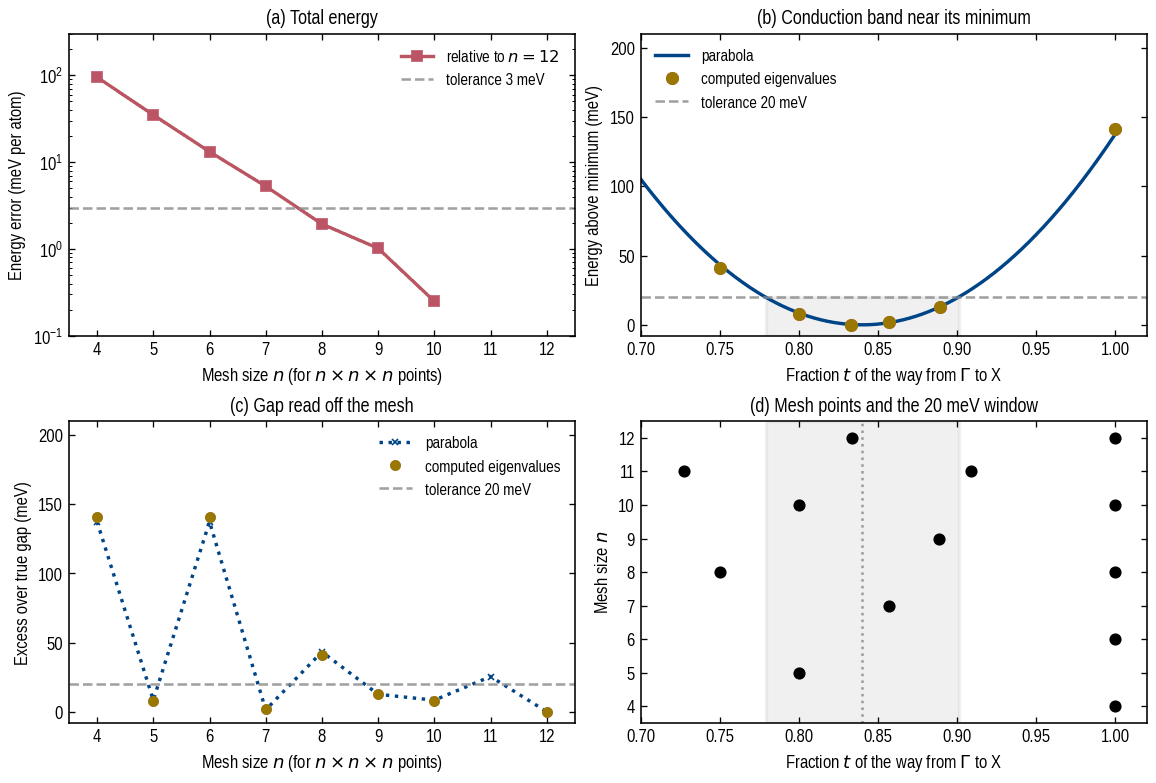

> *I need silicon's total energy to within 3 meV per atom and its band gap to within 20 meV, both from a single run. Which $n\times n\times n$ mesh do I pick?*

Take $n=9$. It's the smallest mesh here that passes both tests, and you can check that with two dashed lines. In (a), cross out every $n$ whose square lies above the line. In (c), do the same with the olive dots, using the blue cross for $n=11$, where no eigenvalue was computed.

The mesh just below, $n=8$, passes on energy, so it's worth seeing why it fails on the gap. In (d), go to row 8 and find the dot nearest the dotted line, which marks the conduction-band minimum. Now move straight up to (b), which has the same horizontal axis, and read the height of the band at that $t$. That height is the error in your gap. All of it comes from the conduction side, because these meshes all contain Γ, where the valence band has its top.

The energy behaves better because it averages the filled bands over all mesh points. The gap depends on whether one point happens to land near the minimum. Row 11 shows how little a finer mesh can help: its two dots sit on either side of the grey window, and neither is inside.

**What if you didn't know where the minimum was along the line?** Then choose a mesh that can't step over the window. The window runs from about 0.78 to 0.90, so it is 0.12 wide. Neighbouring mesh points on this line are $2/n$ apart, so you need

$$\frac{2}{n}\le 0.12 \quad\Rightarrow\quad n\ge 16.7,$$

which means $n=17$. For a stricter gap tolerance, remember that the band is nearly a parabola: a quarter of the tolerance gives half the window width, so you need about twice the $n$.

**If you can add a second step,** I'd choose differently. Run $n=8$ for the energy, keep its potential, and compute eigenvalues at Γ and at closely spaced $t$ inside the grey window. The lowest conduction value minus the top valence value at Γ is your gap. The main run then has $8^3=512$ points instead of $9^3=729$ (before symmetry), and the gap no longer depends on where the mesh points fall.

Two things to know before you use the result:

- The gap errors were all worked out in one fixed potential. In your own run the density changes with the mesh too, which can move the gap by a few meV, so leave some room below 20.
- "True gap" in (c) means the gap of this density-functional (LDA) calculation, about 0.5 eV. Silicon's measured gap is roughly 1.1 eV, and no choice of mesh will properly close that difference.